# The Keldysh–Faisal–Reiss rate in a circularly polarised field

A bound electron in a strong, circularly polarised laser field leaves with a comb of energies, one for each number of absorbed photons. The eight problems below derive the Keldysh–Faisal–Reiss (KFR) rate of this process, find where its spectrum is suppressed and where it peaks, and evaluate it for a zero-range model of H⁻.

## Premises and conventions

We use atomic units: $\hbar$, the electron mass, the elementary charge and $4\pi\varepsilon_0$ equal 1, and the electron has charge $-1$. The results rest on four premises.

1. One nonrelativistic electron is bound by a short-range potential $V$ in a normalised state $\psi_0$. Its energy keeps the field-free value $-I_p=-\kappa^2/2$.
2. The field is classical, monochromatic and uniform in space (dipole approximation). It is coupled in the velocity gauge.
3. The outgoing electron feels the laser field but not $V$. This is the KFR approximation.
4. The interaction time $T$ spans many optical periods and leaves the bound state undepleted: $2\pi/\omega\ll T\ll 1/w$, where $w$ is the total rate.

The Hamiltonian is $H=H_0+H_I$, with

$$H_0=\frac{\hat{\mathbf p}^2}{2}+V,\qquad H_I=\hat{\mathbf p}\cdot\mathbf A+\frac{\mathbf A^2}{2},\qquad \mathbf A(t)=A_0(\cos\omega t,\ \sin\omega t,\ 0).$$

The electric field $-\partial\mathbf A/\partial t$ has the constant magnitude $F=\omega A_0$. A momentum $\mathbf p$ has polar angle $\theta$, measured from the propagation axis, and azimuth $\varphi$, so the polarisation plane is $\theta=\pi/2$. Plane waves are normalised to $\delta(\mathbf p-\mathbf p')$, and the bound state in momentum space is

$$\tilde\psi_0(\mathbf p)=(2\pi)^{-3/2}\int e^{-i\mathbf p\cdot\mathbf r}\,\psi_0(\mathbf r)\,d^3r .$$

Three combinations recur: the ponderomotive energy, the quiver radius and the Keldysh parameter,

$$U_p=\frac{A_0^2}{2}=\frac{F^2}{2\omega^2},\qquad \alpha_0=\frac{A_0}{\omega},\qquad \gamma=\frac{\kappa}{A_0}=\sqrt{\frac{I_p}{U_p}} .$$

## Problem 1. The free electron in the field

*Solve the Schrödinger equation with $V=0$ for a state of canonical momentum $\mathbf p$, and interpret $U_p$ and $\alpha_0$.*

**Solution.** With $V=0$ the Hamiltonian is $(\hat{\mathbf p}+\mathbf A)^2/2$, which commutes with $\hat{\mathbf p}$. The solutions are therefore plane waves with a time-dependent phase, the Volkov states

$$\psi_{\mathbf p}(\mathbf r,t)=(2\pi)^{-3/2}e^{i\mathbf p\cdot\mathbf r-iS(t)},\qquad \dot S=\tfrac12(\mathbf p+\mathbf A)^2 .$$

For circular polarisation $\mathbf A^2/2=U_p$ is constant, and $\mathbf p\cdot\mathbf A=A_0p\sin\theta\cos\chi$ with $\chi=\omega t-\varphi$. Writing $E=p^2/2$ and integrating gives

$$S(t)=(E+U_p)\,t+z\sin\chi,\qquad z=\alpha_0\,p\sin\theta . \tag{1}$$

The velocity is $\mathbf p+\mathbf A(t)$. The electron drifts with velocity $\mathbf p$ and at the same time runs at speed $A_0$ around a circle of radius $\alpha_0$. The kinetic energy of this circular motion is $U_p$. Since $\mathbf p$ is conserved, $E$ is the energy that remains when $\mathbf A$ is switched off.

## Problem 2. The amplitude as a sum over photon numbers

*Find the amplitude $M(\mathbf p)$ for reaching momentum $\mathbf p$ when the field acts from $-T/2$ to $T/2$. Resolve it into harmonics of the field.*

**Solution.** Let $U(t,t')$ be the evolution operator of $H$. The state that starts as the bound state obeys Dyson's equation,

$$|\Psi(t)\rangle=e^{iI_pt}|\psi_0\rangle-i\int_{-T/2}^{t}dt'\,U(t,t')\,H_I(t')\,e^{iI_pt'}|\psi_0\rangle .$$

Project it at $t=T/2$ on a continuum state of $H_0$. The first term drops out by orthogonality. In the second, $U$ carries the continuum state back to the time $t'$, and premise 3 replaces the result by a Volkov state:

$$M(\mathbf p)=-i\int_{-T/2}^{T/2}dt\,\langle\psi_{\mathbf p}(t)|H_I(t)|\psi_0\rangle\,e^{iI_pt}.$$

A plane wave is an eigenfunction of $H_I$ with eigenvalue $U_p+\omega z\cos\chi$. The space integral thus gives $\tilde\psi_0(\mathbf p)$, and with Eq. (1)

$$M(\mathbf p)=-i\,\tilde\psi_0(\mathbf p)\int_{-T/2}^{T/2}dt\,(U_p+\omega z\cos\chi)\,e^{iz\sin\chi}\,e^{i(E+I_p+U_p)t}.$$

The Jacobi–Anger expansion in Bessel functions, combined with $J_{-n}=(-1)^nJ_n$, reads

$$e^{iz\sin\chi}=\sum_{n=-\infty}^{\infty}(-1)^nJ_n(z)\,e^{-in\chi}.$$

Apply the operator $U_p-i\omega\,\partial/\partial\chi$ to both sides:

$$(U_p+\omega z\cos\chi)\,e^{iz\sin\chi}=\sum_n(-1)^n(U_p-n\omega)\,J_n(z)\,e^{-in\chi}.$$

Each term can now be integrated over time. With $D_T(y)=2\sin(yT/2)/y$,

$$M(\mathbf p)=i\,\tilde\psi_0(\mathbf p)\sum_n(-1)^n(n\omega-U_p)\,J_n(z)\,e^{in\varphi}\,D_T(E+I_p+U_p-n\omega). \tag{2}$$

## Problem 3. The KFR rate

*Turn Eq. (2) into a rate per unit solid angle.*

**Solution.** The function $D_T^2(y)$ has a peak at $y=0$ whose width is of order $1/T$ and whose area is $2\pi T$. For long times, therefore, $D_T^2(y)/T\to2\pi\delta(y)$. Terms of Eq. (2) with different $n$ peak at energies that differ by multiples of $\omega$. For $\omega T\gg1$ these peaks are separate, and their cross terms add nothing that grows in proportion to $T$. Hence

$$\frac{|M|^2}{T}\to2\pi\,|\tilde\psi_0(\mathbf p)|^2\sum_n(n\omega-U_p)^2J_n^2(z)\,\delta(E+I_p+U_p-n\omega).$$

The delta function fixes the energy in channel $n$:

$$E_n=\frac{p_n^2}{2}=n\omega-I_p-U_p . \tag{3}$$

The $n$ photons pay for the binding energy, the circular motion and the drift. The lowest open channel, $n_0$, is the smallest integer with $n_0\omega>I_p+U_p$. Integrating over energy with $d^3p=p\,dE\,d\Omega$ gives the **KFR rate for circular polarisation**,

$$\boxed{\frac{dw}{d\Omega}=2\pi\sum_{n\ge n_0}p_n\,(n\omega-U_p)^2\,|\tilde\psi_0(\mathbf p_n)|^2\,J_n^2(\alpha_0p_n\sin\theta)} \tag{4}$$

where $\mathbf p_n$ has length $p_n$ and points into $d\Omega$. Equation (4) holds under premises 1 to 4. For a spherically symmetric bound state it is independent of $\varphi$.

## Problem 4. The zero-range potential

*Replace $V$ by the boundary condition $\partial_r(r\psi)=-\kappa\,r\psi$ at $r=0$. Simplify Eq. (4) and find the angle-integrated rate $w_n$ of each channel.*

**Solution.** Away from the origin the electron is free. The normalised bound state that meets the boundary condition is

$$\psi_0(r)=\sqrt{\frac{\kappa}{2\pi}}\,\frac{e^{-\kappa r}}{r}.$$

The angular part of its Fourier integral gives $4\pi\sin(pr)/(pr)$, so

$$\tilde\psi_0(p)=\frac{\sqrt\kappa}{\pi p}\int_0^\infty e^{-\kappa r}\sin pr\,dr=\frac{\sqrt\kappa}{\pi\,(p^2+\kappa^2)} .$$

By Eq. (3), $n\omega-U_p=(p_n^2+\kappa^2)/2$. This factor cancels the denominator, leaving $(n\omega-U_p)^2|\tilde\psi_0|^2=\kappa/4\pi^2$ in every channel. Equation (4) becomes

$$\frac{dw}{d\Omega}=\frac{\kappa}{2\pi}\sum_{n\ge n_0}p_n\,J_n^2(x_n\sin\theta),\qquad x_n=\alpha_0p_n . \tag{5}$$

To integrate over angles, use the power series of $J_n^2$ and Wallis's integral, with $m=n+k$:

$$J_n^2(z)=\sum_{k=0}^\infty\frac{(-1)^k\,(2m)!\,(z/2)^{2m}}{k!\,(2n+k)!\,(m!)^2},\qquad \int_0^\pi\sin^{2m+1}\theta\,d\theta=\frac{2^{2m+1}(m!)^2}{(2m+1)!}.$$

Integration term by term gives

$$\int_0^\pi J_n^2(x\sin\theta)\sin\theta\,d\theta=\sum_{k=0}^\infty\frac{2\,(-1)^k\,x^{2m}}{k!\,(2n+k)!\,(2m+1)}=\frac1x\int_0^{2x}J_{2n}(y)\,dy . \tag{6}$$

The last equality follows by integrating the power series of $J_{2n}$. The recurrence $2J_\nu'=J_{\nu-1}-J_{\nu+1}$ turns $J_{2n}$ into the telescoping sum $2\sum_kJ'_{2n+2k+1}$. Including the factor $2\pi$ from the azimuth, we obtain

$$w_n=\frac{\kappa}{\alpha_0}\int_0^{2x_n}J_{2n}(y)\,dy=\frac{2\kappa}{\alpha_0}\sum_{k=0}^\infty J_{2n+2k+1}(2x_n),\qquad w=\sum_{n\ge n_0}w_n . \tag{7}$$

Problems 5 to 8 use this zero-range model.

## Problem 5. Suppression at threshold

*(a) Find $w_n$ as $p_n\to0$. (b) Bound the rate of the lowest open channel, and show that it vanishes rapidly as $\gamma$ decreases at fixed $I_p$ and $\omega$.*

**Solution.** (a) For small $x_n$ the term $k=0$ of Eq. (6) leads:

$$w_n\simeq\frac{2\kappa\,p_n\,(\alpha_0p_n)^{2n}}{(2n+1)!}\ \propto\ E_n^{\,n+1/2}. \tag{8}$$

In the same limit the amplitude in Eq. (2) depends on direction as $\sin^n\theta\,e^{in\varphi}$, which is the angular dependence of the spherical harmonic $Y_{nn}$. Each photon adds one unit of angular momentum about the propagation axis, so an electron that starts in an s state leaves with $l\ge n$. Equation (8) is Wigner's threshold law, $w\propto E^{\,l+1/2}$, for $l=n$.

For $n=1$ it gives $w_1=\kappa\alpha_0^2p_1^3/3$. Fermi's golden rule for a weak field, with the matrix element $\tfrac12A_0p\sin\theta\,\tilde\psi_0(p)$ and $p^2+\kappa^2=2\omega$, gives the same value.

(b) Because $|J_n(z)|\le(z/2)^n/n!$ for $z\ge0$, the right side of Eq. (8) is an upper bound on $w_n$ at any momentum. In the lowest channel $E_{n_0}\le\omega$, so

$$p_{n_0}\le\sqrt{2\omega},\qquad x_{n_0}^2=\frac{4U_pE_{n_0}}{\omega^2}\le\frac{4U_p}{\omega}<4n_0 .$$

With the inequality $(2n)!\ge(2n/e)^{2n}$, where $e$ is the base of the natural logarithm,

$$w_{n_0}<\frac{2\kappa\sqrt{2\omega}}{2n_0+1}\left(\frac{e^2}{n_0}\right)^{n_0}. \tag{9}$$

The photon number $n_0>(I_p/\omega)(1+\gamma^{-2})$ grows without limit as $\gamma\to0$, and the bound falls faster than exponentially in $n_0$. Raising the field thus drives the rate of the slowest electrons towards zero.

## Problem 6. Where the spectrum peaks

*(a) Show that every channel is strongest in the polarisation plane. (b) Find the energy $E_*$ at which the exponential part of $J_n^2$ is largest, and expand it for small $\gamma$.*

**Solution.** (a) By Eq. (3), the ratio of the argument of the Bessel function to its order is

$$\frac zn=\frac{2A_0\,p\sin\theta}{p^2+A_0^2+\kappa^2}<1,$$

since $2A_0p\le p^2+A_0^2$. On the interval $0<z<n$ the function $J_n(z)$ is positive and increasing. Each channel therefore rises from zero on the axis to its maximum at $\theta=\pi/2$.

(b) Define $u>0$ by $\cosh u=n/z$. For $n\tanh^3u\gg1$, Debye's asymptotic formula gives

$$J_n^2(z)\simeq\frac{e^{-G}}{2\pi n\tanh u},\qquad G=2n(u-\tanh u)=2\left[n\operatorname{arcosh}\frac nz-\sqrt{n^2-z^2}\right]. \tag{10}$$

We seek the minimum of $G$, treating $n$ as continuous. Differentiating the last form gives $dG=2(u\,dn-\sinh u\,dz)$. In the polarisation plane, with $s=p/A_0$,

$$n=\frac{U_p}{\omega}(1+s^2+\gamma^2),\qquad z=\frac{2U_p}{\omega}\,s,\qquad \frac{dG}{ds}=\frac{4U_p}{\omega}(su-\sinh u).$$

At the stationary point, marked by a star, $s_*=\sinh u_*/u_*$. Inserting this in the definition of $u$, which reads $2s\cosh u=1+s^2+\gamma^2$, gives

$$\gamma^2=\frac{\sinh2u_*}{u_*}-\frac{\sinh^2u_*}{u_*^2}-1=\sum_{k=1}^\infty\frac{2^{2k+1}(2k+1)}{(2k+2)!}\,u_*^{2k}. \tag{11}$$

All coefficients of the series are positive, so each $\gamma$ has one root $u_*>0$. This root is the minimum, because $G$ diverges both for $s\to0$ and for $s\to\infty$. The energy and the exponent there are

$$E_*=U_p\,\frac{\sinh^2u_*}{u_*^2},\qquad G_*=\frac{4U_p}{\omega}\,\frac{\sinh u_*}{u_*}\,(u_*\cosh u_*-\sinh u_*). \tag{12}$$

For small $\gamma$, Eq. (11) begins $\gamma^2=u_*^2+\tfrac29u_*^4$, which inverts to $u_*=\gamma(1-\gamma^2/9+\dots)$. Equation (12) begins $E_*=U_p(1+u_*^2/3)$ and $G_*=(4U_p/3\omega)\,u_*^3\,(1+4u_*^2/15)$. Using $U_p\gamma^2=I_p$ and $4U_p\gamma^3/\omega=2\kappa^3/F$, we find

$$E_*=U_p+\frac{I_p}{3}+O(\gamma^2I_p),\qquad G_*=\frac{2\kappa^3}{3F}\left[1-\frac{\gamma^2}{15}+O(\gamma^4)\right]. \tag{13}$$

Thus $E_*/U_p\to1$ as $\gamma\to0$. The favoured momenta then form the ring $p=A_0$, $\theta=\pi/2$. By Problem 1, these are the drift momenta for which the velocity $\mathbf p+\mathbf A(t)$ passes through zero once in each period.

## Problem 7. Widths and total rate for small $\gamma$

*For $\gamma\ll1$ and $F\ll\kappa^3$, find the widths of the ring in energy and angle, and the total rate.*

**Solution.** Let $p_\perp=p\sin\theta$ be the momentum in the polarisation plane and $p_\parallel=p\cos\theta$ the component along the axis. Define

$$q=p_\perp-A_0,\qquad K^2=\kappa^2+q^2+p_\parallel^2 .$$

Equation (3) gives $(n-z)\omega=K^2/2$, and so $\cosh u-1=K^2/(2A_0p_\perp)$. Near the ring $K$ is of order $\kappa\ll A_0$. To leading order in $\gamma$ we then have $u\simeq K/A_0$ and $n\simeq A_0^2/\omega$, and

$$G\simeq\frac23nu^3\simeq\frac{2K^3}{3F}\simeq\frac{2\kappa^3}{3F}+\frac{\kappa}{F}\,(q^2+p_\parallel^2).$$

Debye's condition is met, since $nu^3\simeq\kappa^3/F\gg1$. The factor $e^{-G}$ is a Gaussian in both directions across the ring, with standard deviation $\Delta=\sqrt{F/2\kappa}$. As $\Delta^2/\kappa^2=F/2\kappa^3\ll1$, the expansion of $K^3$ is justified, and the prefactor in Eq. (10) is constant across the peak to leading order. The minimum of $G$ therefore marks the peak of the spectrum. From $dE=A_0\,dq$ and $|d\theta|=|dp_\parallel|/A_0$, the standard deviations in energy and angle are

$$\sigma_E=A_0\sqrt{\frac{F}{2\kappa}},\qquad \sigma_\theta=\frac{1}{A_0}\sqrt{\frac{F}{2\kappa}} . \tag{14}$$

The peak covers many channels, because $\sigma_E/\omega=\gamma^{-2}\sqrt{\kappa^3/2F}\gg1$. The sum in Eq. (5) can then be replaced by $\int dE/\omega$, which gives $w\simeq(\kappa/2\pi\omega)\int J_n^2\,d^3p$.

At the peak $J_n^2\simeq\omega\,e^{-G_*}/(2\pi A_0\kappa)$. The ring has circumference $2\pi A_0$, and the two Gaussian integrals together give $\pi F/\kappa$. Multiplying these factors,

$$w\simeq\frac{\kappa}{2\pi\omega}\cdot\frac{\omega\,e^{-G_*}}{2\pi A_0\kappa}\cdot2\pi A_0\cdot\frac{\pi F}{\kappa}=\frac{F}{2\kappa}\,e^{-G_*}. \tag{15}$$

For $\omega\to0$ at fixed $F$ this tends to $(F/2\kappa)\exp(-2\kappa^3/3F)$, which depends on the field strength and no longer on the frequency.

## Problem 8. H⁻ at 10.6 µm

*Model H⁻ as one electron in a zero-range potential with an assumed binding energy $I_p$ of 0.75 eV. The light is circularly polarised, with a wavelength of 10.6 µm and an intensity $I_L$ of 2 × 10¹¹ W/cm². Find the lowest open channel, the spectrum and the total rate, and compare them with Problems 5 to 7.*

**Solution.** All results below are those of the model with this assumed binding energy. Since the field has constant magnitude, the intensity in SI units is $I_L=\varepsilon_0cF^2$. The parameters follow from their definitions:

| Quantity | Atomic units | Other units |
|---|---|---|
| $\omega$ | 0.00430 | photon energy 0.117 eV |
| $\kappa$ | 0.235 | $1/\kappa$ = 0.225 nm |
| $F$ | 0.00169 | 8.68 × 10⁸ V/m |
| $A_0$ | 0.393 | speed 0.00287 $c$ |
| $U_p$ | 0.0771 | 2.10 eV |
| $\alpha_0$ | 91.4 | 4.83 nm |

The two expansion parameters of Problem 7 are $\gamma$ = 0.598 and $F/\kappa^3$ = 0.130.

**Threshold.** Binding alone costs $I_p/\omega$ = 6.41 photon energies. With the circular motion included the cost is $(I_p+U_p)/\omega$ = 24.35, so the lowest open channel is $n_0$ = 25.

**Spectrum.** We evaluate Eq. (7) with terms up to $k=11$ and add the channels from $n_0$ to $n$ = 100. A selection of them follows.

| $n$ | $E_n$ (eV) | $w_n/w$ |
|---|---|---|
| 25 | 0.0759 | 2.2 × 10⁻²² |
| 30 | 0.661 | 1.88 × 10⁻⁵ |
| 35 | 1.25 | 0.00763 |
| 40 | 1.83 | 0.0499 |
| 45 | 2.42 | 0.0722 |
| 50 | 3.00 | 0.0470 |
| 55 | 3.58 | 0.0179 |
| 65 | 4.75 | 7.75 × 10⁻⁴ |
| 100 | 8.85 | 9.7 × 10⁻¹³ |

The first row shows the suppression at threshold. It respects Eq. (9), which limits the share of the lowest channel to 2.4 × 10⁻¹².

**Peak.** The strongest channel is $n$ = 44, at 2.30 eV. Equation (11) has the root $u_*$ = 0.576, and Eq. (12) gives $E_*$ = 2.34 eV. The small-$\gamma$ form $U_p+I_p/3$ gives 2.35 eV. Both lie within one photon energy of the strongest channel.

**Widths.** The standard deviation of the energy over the summed channels is 0.65 eV, and Eq. (14) gives $\sigma_E$ = 0.64 eV. For the angular spread about the polarisation plane, Eq. (14) gives $\sigma_\theta$ = 8.7°.

**Total rate.** The channels add up to $w$ = 2.08 × 10⁻⁵ a.u., or 8.61 × 10¹¹ s⁻¹. With $G_*$ = 5.00 from Eq. (12), the asymptotic formula (15) gives 1.00 × 10¹² s⁻¹, so the channel sum is 0.86 times the asymptotic value. The lifetime $1/w$ is 1.16 ps, or 33 optical periods of 35.4 fs, which leaves a range of times $T$ between the two limits of premise 4.

A single peak, just above $U_p$ and close to $E_*$, dominates the channel rates $w_n$, plotted against energy for $\gamma$ = 0.598 and $F/\kappa^3$ = 0.130. The curve is the Gaussian of Problem 7, centred on $E_*$, with the width $\sigma_E$ and the total rate of Eq. (15). It matches the position and width of the peak but overestimates its height, and it misses the skew: the channel rates lie below it towards threshold and above it in the high-energy tail.

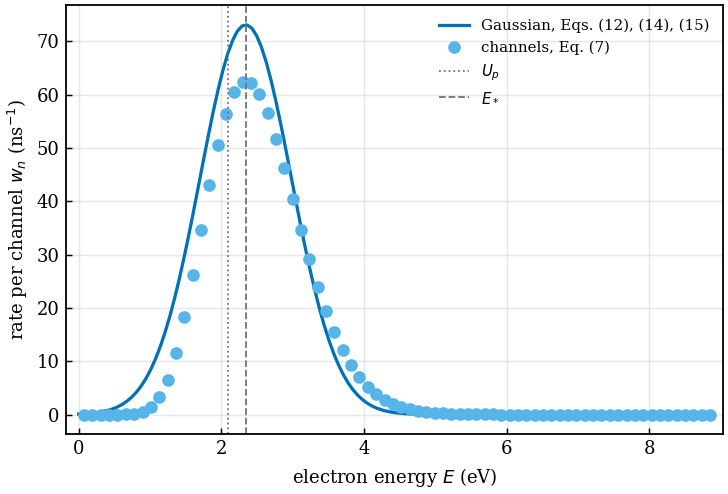

The model ion can thus be detached by 25 photons, but it most probably absorbs 44. The electron then leaves in a ring around the polarisation plane, with an energy of 1.10 $U_p$.